# How the field singularity at a gate foot responds to change

## The corner and its premises

A nickel gate stands on GaN, and its drain-side wall is covered by silicon nitride. In the cross-section, put the origin at the foot of that wall. Let $x=r\cos\theta$ run along the GaN surface towards the drain and let $y=r\sin\theta$ point upward. Three regions meet at the origin:

- the semiconductor, of relative permittivity $\varepsilon_s$, fills $-\pi<\theta<0$;
- the insulator, of relative permittivity $\varepsilon_i$, fills $0<\theta<\pi/2$;
- the metal fills the remaining quadrant.

We assume a sharp corner, a static potential $\phi$ that does not vary along the gate width, and linear, homogeneous, isotropic dielectrics with no charge in them or on their interface. The nickel is an equipotential at $\phi=0$. The changes below alter these conditions one at a time.

Try $\phi\propto r^{\nu}f(\theta)$. In each dielectric, Laplace's equation becomes $f''=-\nu^2f$, and $f$ vanishes on both metal faces. The exponent $\nu$ is therefore an angular wavenumber, and the lowest mode is a single arch stretched from one metal face to the other. The field scales as

$$E\propto r^{\nu-1}.$$

The energy near the corner is proportional to $\int r^{2\nu-1}\,dr$ and is finite for $\nu>0$. For $\nu<1$ the field diverges at the corner, and **a larger $\nu$ means a weaker singularity**.

> **Predict.** Fit the arch into the available angle for $\varepsilon_i=\varepsilon_s$, for $\varepsilon_i\to0$ and for $\varepsilon_i\to\infty$. What is $\nu$ in each case?

With equal permittivities, half a wave spans the angle $3\pi/2$, so $\nu=2/3$. In the formal limit $\varepsilon_i\to0$ no flux crosses the interface, so $f'(0)=0$ on the semiconductor side. A quarter wave then spans $\pi$, and $\nu=1/2$. For $\varepsilon_i\to\infty$ at a fixed field strength in the semiconductor, expect the insulator to take the potential of the gate. Half a wave then spans $\pi$, and $\nu=1$.

## The exponent

Solutions that vanish on the metal are

$$\phi_s=a_s r^\nu\sin\nu(\pi+\theta),\qquad \phi_i=a_i r^\nu\sin\nu\left(\frac{\pi}{2}-\theta\right).$$

At $\theta=0$ the potential and the normal displacement are continuous:

$$a_s\sin\pi\nu-a_i\sin\frac{\pi\nu}{2}=0,\qquad \varepsilon_s a_s\cos\pi\nu+\varepsilon_i a_i\cos\frac{\pi\nu}{2}=0.$$

A nonzero solution requires a vanishing determinant. With the double-angle formulas, this condition reads

$$\sin\frac{\pi\nu}{2}\,\Big[(\varepsilon_s+\varepsilon_i)\cos\pi\nu+\varepsilon_i\Big]=0.$$

Write $k=\varepsilon_i/\varepsilon_s$. The bracket vanishes when $\cos\pi\nu=-k/(1+k)$. The identity $\tan^2(u/2)=(1-\cos u)/(1+\cos u)$ then gives, for the root between 0 and 1,

$$\tan^2\frac{\pi\nu}{2}=1+\frac{2\varepsilon_i}{\varepsilon_s},\qquad \nu=\frac12+\frac1\pi\arcsin\frac{k}{1+k}. \tag{1}$$

Thus $1/2<\nu<1$, and all three predictions are confirmed. The other positive roots are $2-\nu$, $2$, $2+\nu$ and so on. They exceed 1, so their fields vanish at the corner. The mode (1) dominates as $r\to0$ whenever its amplitude is nonzero.

Eliminating $a_s$ and $a_i$ from the matching conditions gives an equivalent form for this root:

$$\varepsilon_s\cot\pi\nu+\varepsilon_i\cot\frac{\pi\nu}{2}=0. \tag{2}$$

## The reference case

For GaN take $\varepsilon_s$ = 10.4, the static value along the c axis at 300 K (compiled value, Ioffe Institute), and assume for now that it holds in every direction. Represent the nitride by an assumed $\varepsilon_i$ = 7. All numerical results below belong to this model. Equation (1) gives $k$ = 0.673 and $\nu$ = 0.6318.

A field strength requires an amplitude as well as an exponent. Normalise the angular function to $f(0)=1$:

$$f=\frac{\sin\nu(\pi+\theta)}{\sin\pi\nu}\quad(\theta<0),\qquad f=\frac{\sin\nu(\pi/2-\theta)}{\sin(\pi\nu/2)}\quad(\theta>0).$$

Close the model with an arc of radius $R$ held at the potential $Vf(\theta)$, with $V>0$. The solution inside is $\phi=A\,(r/R)^\nu f(\theta)$ with $A=V$. When a permittivity changes, the arc takes the new $f$. The quantity held fixed is thus the voltage $V$ between the gate and the interface point at $r=R$.

The squares of the radial and angular field components add to a result independent of $\theta$ within each dielectric:

$$E_s=\frac{\nu V}{R\sin\pi\nu}\left(\frac rR\right)^{\nu-1},\qquad \frac{E_i}{E_s}=2\cos\frac{\pi\nu}{2}=\sqrt{\frac{2}{1+k}}. \tag{3}$$

The ratio tends to zero as $k\to\infty$.

Assume $V$ = 20 V, $R$ = 500 nm and a probe distance $r_0$ = 5 nm. The field at $r_0$ is then 0.150 V/nm in the GaN and 0.164 V/nm in the nitride.

## Change 1: a different cover

> **Predict.** The permittivity of the cover rises by 10 %. Does $\nu$ rise or fall? Does it move by a small or a large part of its range?

A more polarisable cover moves the corner towards the limit $\varepsilon_i\to\infty$, in which $\nu=1$, so $\nu$ should rise. The whole range of $k$ from zero to infinity moves $\nu$ by 1/2, so a modest fractional step should use a small part of that range.

To calculate the response, differentiate $\cos\pi\nu=-k/(1+k)$ and use $\sin\pi\nu=\sqrt{1+2k}/(1+k)$:

$$S\equiv\frac{d\nu}{d\ln k}=\frac{k}{\pi(1+k)\sqrt{1+2k}}>0. \tag{4}$$

The sign is positive for every $k>0$. In the reference case $S$ = 0.0836. The estimate $\Delta\nu\approx S\,\Delta\ln k$ gives a rise of 0.0080, and equation (1) gives 0.0081.

> **Predict.** The singularity is now weaker. Is the field in the GaN lower at every distance?

The radial field along the interface must still integrate to the same voltage between $0$ and $R$. If it falls near the corner, it has to rise farther out. Expect the response of $E_s$ to change sign with distance.

Differentiate the logarithm of (3) at fixed $V$, $R$ and $r$:

$$\frac{\partial\ln E_s}{\partial\nu}=\frac1\nu-\pi\cot\pi\nu-\ln\frac Rr. \tag{5}$$

Since $\cot\pi\nu=-k/\sqrt{1+2k}$, this derivative vanishes at

$$r_*=R\exp\left(-\frac1\nu-\frac{\pi k}{\sqrt{1+2k}}\right).$$

A small increase of $\varepsilon_i$ lowers the field inside $r_*$ and raises it outside. In the reference case $r_*$ = 25.8 nm, so the probe lies inside. Equations (4) and (5) predict a fall of 1.3 % at $r_0$, and direct evaluation of (3) gives 1.3 %.

> **Predict.** Remove the cover, so that $\varepsilon_i=1$, or replace it by a dielectric with an assumed $\varepsilon_i$ = 20. Order the three covers by their field at $r_0$, and then by their field at an assumed outer probe $r_1$ = 100 nm.

The two orders should be opposite. The table follows from (1) and (3), with each field divided by its reference value at the same distance.

Where does the order reverse? The plot follows this relative field along $r$ for no cover, the model nitride and the cover with $\varepsilon_i$ = 20, at fixed $V$ and $R$ = 500 nm. The curves cross between the two probes, so the more polarisable cover gives the lower field near the corner and the higher field farther out.

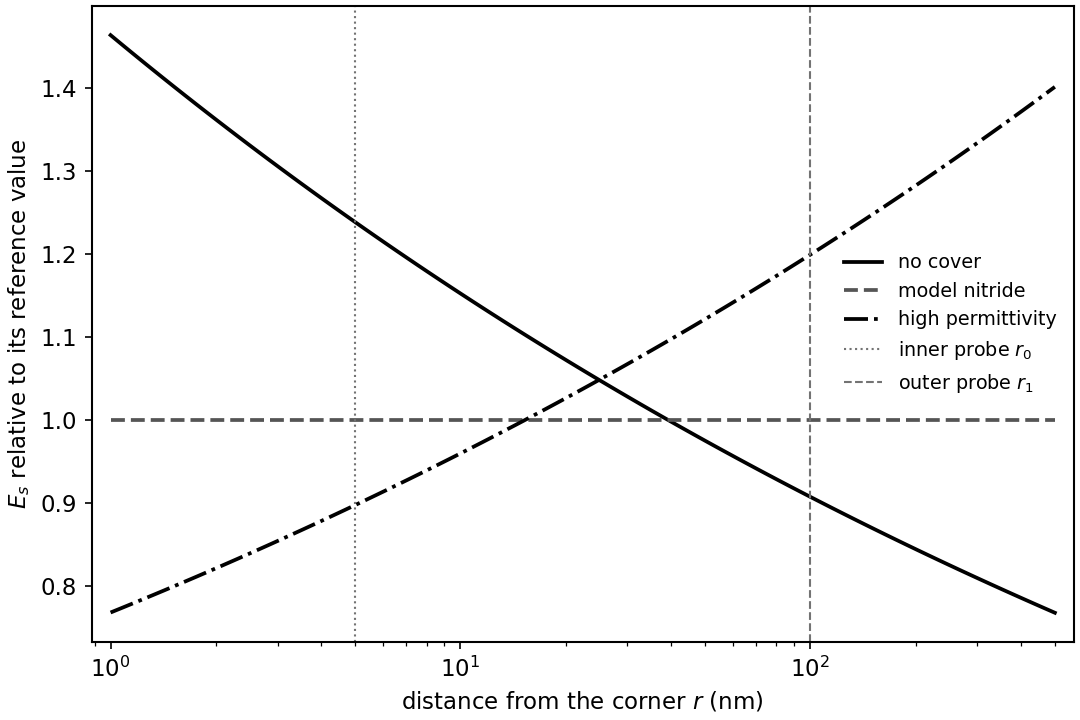

| Cover | $\varepsilon_i$ | $\nu$ | Relative $E_s$ at $r_0$ | Relative $E_s$ at $r_1$ |
|---|---|---|---|---|
| none | 1 | 0.528 | 1.239 | 0.908 |
| model nitride | 7 | 0.632 | 1 | 1 |
| high permittivity | 20 | 0.729 | 0.898 | 1.200 |

Because $E_s\propto V$, the voltage at which the field at $r_0$ reaches a prescribed limit is inversely proportional to the fourth column. Removing the nitride lowers that voltage by 19 %, and the high-permittivity cover raises it by 11 %.

The gain has a maximum. The derivative of (5) with respect to $\nu$ is $\pi^2/\sin^2\pi\nu-1/\nu^2$, which is positive because $\sin\pi\nu<\pi\nu$. The field at $r_0$ is therefore smallest for the cover that makes $r_*=r_0$. For the assumed $R$ and $r_0$, that cover has $\varepsilon_i$ = 27.

## Change 2: a different semiconductor response

> **Predict.** Keep the nitride and replace GaN by silicon, with $\varepsilon_s$ = 11.7 at 300 K (compiled value, Ioffe Institute). Which way does $\nu$ move?

The permittivities enter (1) through their ratio. Raising $\varepsilon_s$ acts like lowering $\varepsilon_i$, so $\nu$ should fall and the field at $r_0$ should rise. Multiplying both permittivities by one factor would change neither quantity.

Here $\Delta\ln k$ = −0.118, and (4) predicts that $\nu$ falls by 0.0098. Equation (1) gives $\nu$ = 0.6221, a fall of 0.0097. By (3), the field at $r_0$ rises by 1.6 %.

> **Predict.** Return to GaN, with its c axis along $y$, and drop the assumption of isotropy. Keep $\varepsilon_y$ = 10.4 and assume $\varepsilon_x/\varepsilon_y$ = 0.9. Is the effect as large as that of lowering both components by this factor?

The semiconductor becomes less polarisable, so $\nu$ should rise. One of its two components has changed, which suggests about half the effect.

The potential in the semiconductor now obeys

$$\varepsilon_x\,\partial_x^2\phi+\varepsilon_y\,\partial_y^2\phi=0.$$

The substitution $Y=y\sqrt{\varepsilon_x/\varepsilon_y}$ restores Laplace's equation. It maps the lower half-plane onto itself and leaves every point of the surface in place. The flux term in the matching condition becomes

$$\varepsilon_y\,\partial_y\phi=\sqrt{\varepsilon_x\varepsilon_y}\;\partial_Y\phi.$$

Equation (1) therefore holds with $\varepsilon_s$ replaced by $\sqrt{\varepsilon_x\varepsilon_y}$. The square root halves $\Delta\ln k$, as predicted. Equation (4) estimates a rise in $\nu$ of 0.0044, and (1) gives $\nu$ = 0.6362, a rise of 0.0044.

## Change 3: a tilted gate wall

> **Predict.** Restore the reference permittivities and tilt the wall so that the metal overhangs the nitride. The insulator now fills an angle $\beta<\pi/2$. Does the singularity sharpen?

The arch has less angle in which to fit, so its wavenumber $\nu$ should rise and the singularity should weaken. A wall that leans back, with $\beta>\pi/2$, should do the reverse.

Replacing $\pi/2$ by $\beta$ in $\phi_i$ turns (2) into

$$\cot\pi\nu+k\cot\beta\nu=0. \tag{6}$$

For $0<\beta<\pi$, the left side decreases monotonically from $+\infty$ to $-\infty$ on $0<\nu<1$, so there is one root in that interval. Implicit differentiation gives

$$\frac{d\nu}{d\beta}=-\frac{k\nu/\sin^2\beta\nu}{\pi/\sin^2\pi\nu+k\beta/\sin^2\beta\nu}<0.$$

At the right angle, (1) supplies

$$\sin^2\pi\nu=\frac{1+2k}{(1+k)^2},\qquad \sin^2\frac{\pi\nu}{2}=\frac{1+2k}{2(1+k)}, \tag{7}$$

and the slope reduces to

$$\left.\frac{d\nu}{d\beta}\right|_{\beta=\pi/2}=-\frac{2k\nu}{\pi(1+2k)}.$$

Its reference value is −0.115 per radian.

| Wall | $\beta$ | $\Delta\nu$ from the slope | $\Delta\nu$ from (6) |
|---|---|---|---|
| overhanging | $\pi/3$ | 0.060 | 0.071 |
| leaning back | $2\pi/3$ | -0.060 | -0.053 |

The slope vanishes as $k\to0$. In that limit no flux passes from the semiconductor into the cover, and the position of the wall drops out of the exponent.

## Change 4: bias and trapped charge

> **Predict.** Return to the right-angled reference corner. First double $V$. Then, at the original $V$, trap a uniform sheet of electrons on the GaN–nitride interface. Does either change move $\nu$?

The voltage does not appear in the matching conditions. Doubling it doubles the field everywhere and leaves $\nu$ unchanged. A fixed charge is a source term in a linear problem, so it too should leave the exponents of the modes unchanged. Negative charge lowers the potential beside the gate, so it should reduce the amplitude $A$.

Let the sheet have charge density $\sigma$ for $0<x<R$, and keep the arc at $Vf(\theta)$. With $\varepsilon_0$ the vacuum permittivity, the potential

$$\phi_p=\frac{\sigma y}{\varepsilon_0\varepsilon_s}\quad(y<0),\qquad \phi_p=0\quad(y>0)$$

vanishes on the metal, is continuous, and supplies the required jump $\sigma$ in the normal displacement. Its field is bounded, so it adds no singularity.

The remainder $\phi-\phi_p$ is a sum of the charge-free modes and must equal $Vf-\phi_p$ on the arc. By the Sturm–Liouville theorem, the angular modes are orthogonal with weight $\varepsilon(\theta)$, the local relative permittivity. Projection onto $f$ gives the amplitude of the singular mode:

$$A=V-\frac{\int\varepsilon\,\phi_p(R,\theta)\,f\,d\theta}{\int\varepsilon f^2\,d\theta},$$

with both integrals taken from $-\pi$ to $\pi/2$.

Since $\int_0^\pi\sin u\,\sin\nu u\,du=\sin\pi\nu/(1-\nu^2)$, the numerator is $-\sigma R/[\varepsilon_0(1-\nu^2)]$. In the denominator, the cotangent terms produced by integration cancel by (2), and (7) simplifies the rest:

$$\int\varepsilon f^2\,d\theta=\frac{\pi\varepsilon_s}{2\sin^2\pi\nu}+\frac{\pi\varepsilon_i}{4\sin^2(\pi\nu/2)}=\frac\pi2(\varepsilon_s+\varepsilon_i).$$

Hence

$$A=V+\frac{2\sigma R}{\pi\varepsilon_0(\varepsilon_s+\varepsilon_i)(1-\nu^2)}. \tag{8}$$

Negative charge reduces $A$, as predicted. Write $\sigma=-en_t$, with $e$ the elementary charge, and assume a trapped electron density $n_t$ = 1.0 × 10¹² cm⁻². The amplitude falls from 20 V to 14.5 V. The singular term of the field is reduced by 28 % at every distance, and its exponent is unchanged.

> **Predict.** No finite permittivity ratio brings $\nu$ in (1) up to 1. Can trapped charge remove the divergence?

It can, because (8) is linear in $\sigma$ and passes through zero. The amplitude vanishes at

$$n_t=\frac{\pi\varepsilon_0(\varepsilon_s+\varepsilon_i)(1-\nu^2)\,V}{2eR},$$

which is 3.63 × 10¹² cm⁻² in the model. At this density the potential consists of $\phi_p$ and modes with exponents above 1, so the field at the corner is bounded. The required density is proportional to $V$, so a fixed sheet cancels the singularity at one bias. At a higher bias $A$ is positive again, and at a lower bias the singular field returns with its direction reversed.